Where do the surface-wave cutoffs of a grounded substrate come from?

I am mounting a 60 GHz chip on a 254 µm alumina carrier whose back face is fully metallised. I have been told to keep the thickness below c/(4f√(εᵣ − 1)) so that the substrate stays "single-mode", because the surface waves TM₀, TE₁, TM₁, TE₂, … switch on at equally spaced frequencies. How does this follow from Maxwell's equations? Why does the formula contain εᵣ − 1 instead of εᵣ, why does TM₀ have no cutoff, and how do I apply the rule to my carrier?

Answer

A surface wave has to oscillate across the slab and decay above it. Matching these two behaviours at the top face gives one equation for each polarisation, and the cutoffs follow from counting the roots of those equations.

1. Premises and conventions

(a) A perfect conductor fills x < 0. A dielectric slab fills 0 < x < h, with vacuum above it. The structure is infinite in y and z, and there is no metal or free charge on the top face.

(b) The slab is linear, homogeneous, isotropic, lossless and non-magnetic. Its relative permittivity εᵣ is real, greater than 1 and independent of frequency. I write ε(x) for the function that equals εᵣ in the slab and 1 above it.

(c) Fields vary as exp(iωt − iβz), with ω = 2πf > 0, and do not depend on y. All directions in the plane of the slab are equivalent, so z is simply the direction of travel, and modes are counted for one such direction. The vacuum wavenumber is k₀ = ω/c, with c² = 1/(μ₀ε₀). Units are SI, and a prime means d/dx.

(d) A surface wave, or bound mode, is a non-zero source-free solution whose fields are square-integrable over 0 < x < ∞.

The results below hold under these four premises.

2. Maxwell's equations split into two families

The curl equations are

  ∇ × E = −iωμ₀H,   ∇ × H = iωε₀εE.

With ∂/∂y = 0 and ∂/∂z = −iβ, the curl of a vector A has the components

  (iβA_y,  −iβA_x − A_z′,  A_y′).

The six scalar equations therefore fall into two independent sets of three. The first contains E_y, H_x and H_z. It has no electric field along the direction of travel and is called transverse electric (TE):

  H_x = −βE_y/(ωμ₀),
  H_z = iE_y′/(ωμ₀),
  −iβH_x − H_z′ = iωε₀εE_y.   (1)

The second contains H_y, E_x and E_z and is called transverse magnetic (TM):

  E_x = βH_y/(ωε₀ε),
  E_z = −iH_y′/(ωε₀ε),
  −iβE_x − E_z′ = −iωμ₀H_y.   (2)

In each set, substitute the first two equations into the third. Both results take the form

  (pψ′)′ + p(εk₀² − β²)ψ = 0,   (3)

where ψ = E_y and p = 1 for TE, while ψ = H_y and p = 1/ε for TM.

The tangential electric field vanishes on the conductor. For TE this means E_y = 0, and for TM it means E_z = 0, so

  TE: ψ(0) = 0,   TM: ψ′(0) = 0.   (4)

At x = h the tangential components of E and H are continuous. These are E_y and H_z for TE, and H_y and E_z for TM. By (1) and (2), in both families

  ψ and pψ′ are continuous at x = h.   (5)

3. The allowed range of β

Above the slab, (3) reads ψ″ = (β² − k₀²)ψ. Its square-integrable solutions are multiples of exp[−γ(x − h)], where γ² = β² − k₀² and Re γ > 0. The multiple cannot be zero: by (5), ψ and ψ′ would then both vanish at the top of the slab, and ψ would vanish inside it too.

Now multiply (3) by the complex conjugate ψ*, and integrate by parts from 0 to ∞. The boundary term pψ*ψ′ vanishes at x = 0 by (4) and at infinity by the decay, and its contributions from the two sides of x = h cancel by (5). What remains is

  β² ∫p|ψ|² dx = k₀² ∫pε|ψ|² dx − ∫p|ψ′|² dx.   (6)

Every integral is real, so β² is real. Then γ² is real too, and Re γ > 0 forces γ to be real and positive, which means β² > k₀². In addition, ε ≤ εᵣ everywhere and the last integral in (6) is positive, so β² < εᵣk₀². Taking β > 0 for travel towards +z,

  k₀ < β < k₀√εᵣ.   (7)

We can therefore work with two real positive quantities, the transverse wavenumber in the slab and the decay constant above it:

  q = √(εᵣk₀² − β²),   γ = √(β² − k₀²).

Define u = qh and w = γh. Adding their squares eliminates β:

  u² + w² = V²,   V = k₀h√(εᵣ − 1).   (8)

The normalised frequency V is fixed by the slab and the operating frequency. The unknowns are u and w.

4. Matching at the top face

For TE, the solution that obeys (4) and is continuous at x = h is

  E_y = A sin(qx) in the slab,
  E_y = A sin u · exp[−γ(x − h)] above it.

Continuity of E_y′ requires q cos u = −γ sin u. Here sin u cannot vanish, because cos u would have to vanish with it. Dividing by sin u and multiplying by h gives

  TE: w = −u cot u.   (9)

For TM, the corresponding solution is

  H_y = B cos(qx) in the slab,
  H_y = B cos u · exp[−γ(x − h)] above it.

Continuity of H_y′/ε requires (q/εᵣ) sin u = γ cos u. By the same argument cos u cannot vanish, so

  TM: w = (u/εᵣ) tan u.   (10)

A bound mode is a solution of (8) together with either (9) or (10), with u > 0 and w > 0.

5. Counting the roots

Since w is positive and finite, (10) needs tan u > 0 and (9) needs tan u < 0. No multiple of π/2 can be a root. Cut the positive u axis into intervals of length π/2 by writing

  u = mπ/2 + θ,   0 < θ < π/2,   m = 0, 1, 2, …

For even m, tan u = tan θ is positive, so the interval can hold TM roots and no TE root. For odd m, −cot u = tan θ is positive, so it can hold TE roots and no TM root. The two equations merge into

  w = (u/r) tan θ,   (11)

with r = εᵣ for even m and r = 1 for odd m. Inserting (11) into (8) gives one equation for θ:

  V = (mπ/2 + θ) √(1 + tan²θ/r²).   (12)

Both factors on the right are positive, continuous and strictly increasing on 0 < θ < π/2, so their product is strictly increasing. It tends to mπ/2 as θ → 0 and grows without bound as θ → π/2. By the intermediate value theorem and this monotonicity, it takes each value above mπ/2 exactly once and takes no other value.

Interval m thus holds one bound mode if

  V > mπ/2,   (13)

and none otherwise. Sections 2 to 4 covered every solution allowed by the premises, so this list of modes is complete.

6. The cutoff frequencies

As V falls towards mπ/2, θ tends to zero, and by (11) so does w. The decay length 1/γ diverges and β tends to k₀: the wave ceases to be bound. This is the cutoff. Setting V = mπ/2 in (8), with k₀ = 2πf/c, gives

  fₘ = mc/(4h√(εᵣ − 1)),   m = 0, 1, 2, 3, …   (14)

Name the mode with m = 2n as TMₙ and the mode with m = 2n − 1 as TEₙ. In order of rising cutoff the modes are then TM₀, TE₁, TM₁, TE₂, …, with cutoffs 0, f₁, 2f₁, 3f₁, … The index m runs through both families, while n counts within one family.

TM₀ is bound at every positive frequency. It is the sole bound mode as long as TE₁ is not bound, and operation below the TE₁ cutoff, f < f₁, is equivalent to

  h < c/(4f√(εᵣ − 1)).   (15)

At equality TE₁ sits at its cutoff, with γ = 0, and for any greater thickness it is bound. "Single-mode" in this rule therefore means that the slab has one surface wave.

7. Why εᵣ − 1 appears

Inside the slab, each mode is a sum of two plane waves with wave vectors (±q, 0, β), of length k₀√εᵣ. Their angle φ to the normal obeys sin φ = β/(k₀√εᵣ). The binding condition β > k₀ is thus sin φ > 1/√εᵣ, the condition for total internal reflection at the top face.

At cutoff the waves meet that face at the critical angle. Of the squared wavenumber εᵣk₀², the part β² = k₀² belongs to travel along the slab, leaving q² = (εᵣ − 1)k₀² for the variation across it. The transverse wavelength at cutoff is then

  Λ = 2π/q = c/(f√(εᵣ − 1)).

Also, γ = 0 in (5) gives ψ′(h) = 0, so the top face is an antinode of ψ. By (4), the ground plane is a node for TE and an antinode for TM. A node and an antinode are an odd number of quarter wavelengths apart, and two antinodes an even number. Hence h = mΛ/4, with m odd for TE and even for TM, which is (14) again.

8. How tightly TM₀ is bound

For m = 0 and small V, equation (8) makes u small too. Expanding (10) gives w = (u² + u⁴/3 + …)/εᵣ. Substituting u² = V² − w² and iterating once,

  w = V²/εᵣ + (1/3 − 1/εᵣ²)V⁴/εᵣ + O(V⁶).   (16)

To leading order, γ = k₀²h(εᵣ − 1)/εᵣ. Thinning the slab makes the field reach farther into the vacuum, but γ stays positive for every h > 0.

To find where the power travels, use the time-averaged Poynting vector along z. By (2) it is

  ½ Re(E_x H_y*) = β|H_y|²/(2ωε₀ε).

Integrate this over x with the TM fields of section 4, and write C = β|B|²/(2ωε₀). The powers per unit width are

  P_slab = C · (h/(2εᵣ)) · [1 + sin(2u)/(2u)],
  P_above = C · h cos²u/(2w).

Their ratio is

  η = P_slab/P_above = w[1 + sin(2u)/(2u)]/(εᵣ cos²u),   (17)

and the fraction of the power carried inside the slab is η/(1 + η).

9. Numerical illustration: the 254 µm carrier at 60 GHz

Represent the carrier by a model slab that obeys the premises, with h = 254 µm and an assumed relative permittivity εᵣ = 10. The numbers that follow belong to this model and are not measured properties of alumina.

At f = 60 GHz, k₀h = 0.319, and (8) gives V = 0.958, which is below π/2. The cutoffs from (14) are

  m = 0, TM₀: no cutoff
  m = 1, TE₁: 98.4 GHz
  m = 2, TM₁: 196.7 GHz
  m = 3, TE₂: 295.1 GHz

The thickness limit (15) is 416 µm, and the carrier has 61 % of that thickness. Solving (15) for the permittivity instead gives

  εᵣ < 1 + (c/(4fh))² = 25.2,

so the single-mode verdict holds for any assumed εᵣ between 1 and this value.

For the one bound mode, solving (12) with m = 0 gives u = 0.949, and (11) gives w = 0.132. Its propagation constant follows from β/k₀ = √(1 + (w/(k₀h))²) = 1.083. Its field above the slab falls by a factor e over 1/γ = h/w = 1.92 mm, or 7.6 slab thicknesses. By (17), 5.5 % of its power travels inside the dielectric.

Compared with TM₀, whose curve starts at zero frequency, the next three modes all start above the chip's 60 GHz, as the plot of frequency against β/k₀ from (11) shows for h = 254 µm and εᵣ = 10. The curves begin on the left edge, β = k₀, at the equally spaced cutoffs 0, f₁, 2f₁ and 3f₁, and each mode becomes more tightly bound as the frequency rises. The line at the operating frequency crosses only the TM₀ curve, at β/k₀ = 1.083.

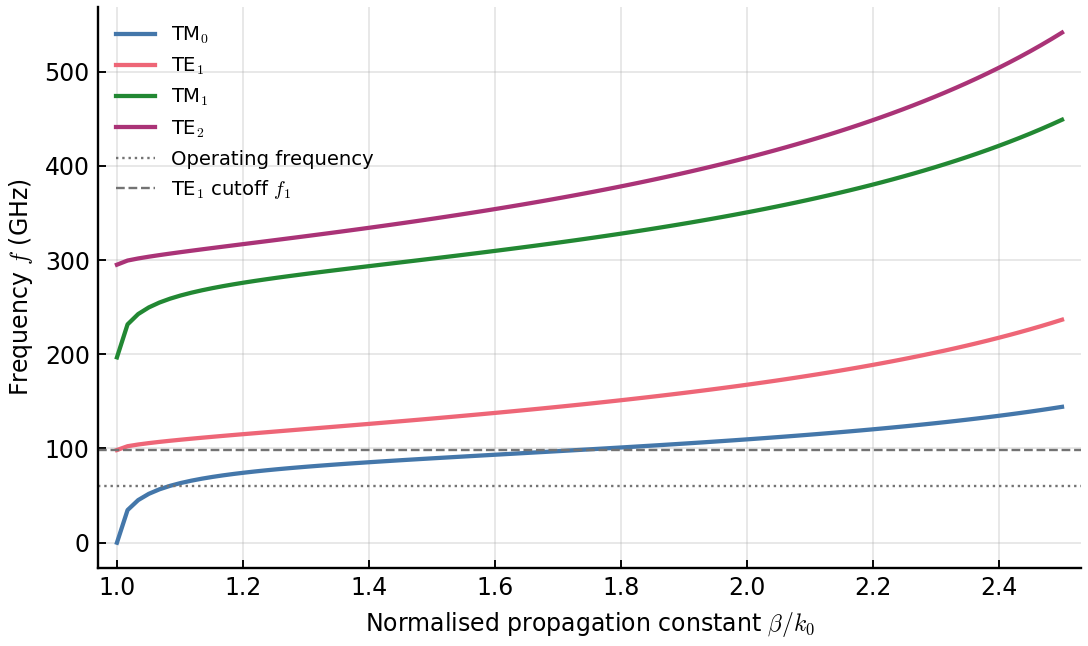

At 60 GHz the model carrier therefore supports one surface wave, TM₀, which carries most of its power above the slab. The second, TE₁, becomes bound above 98.4 GHz.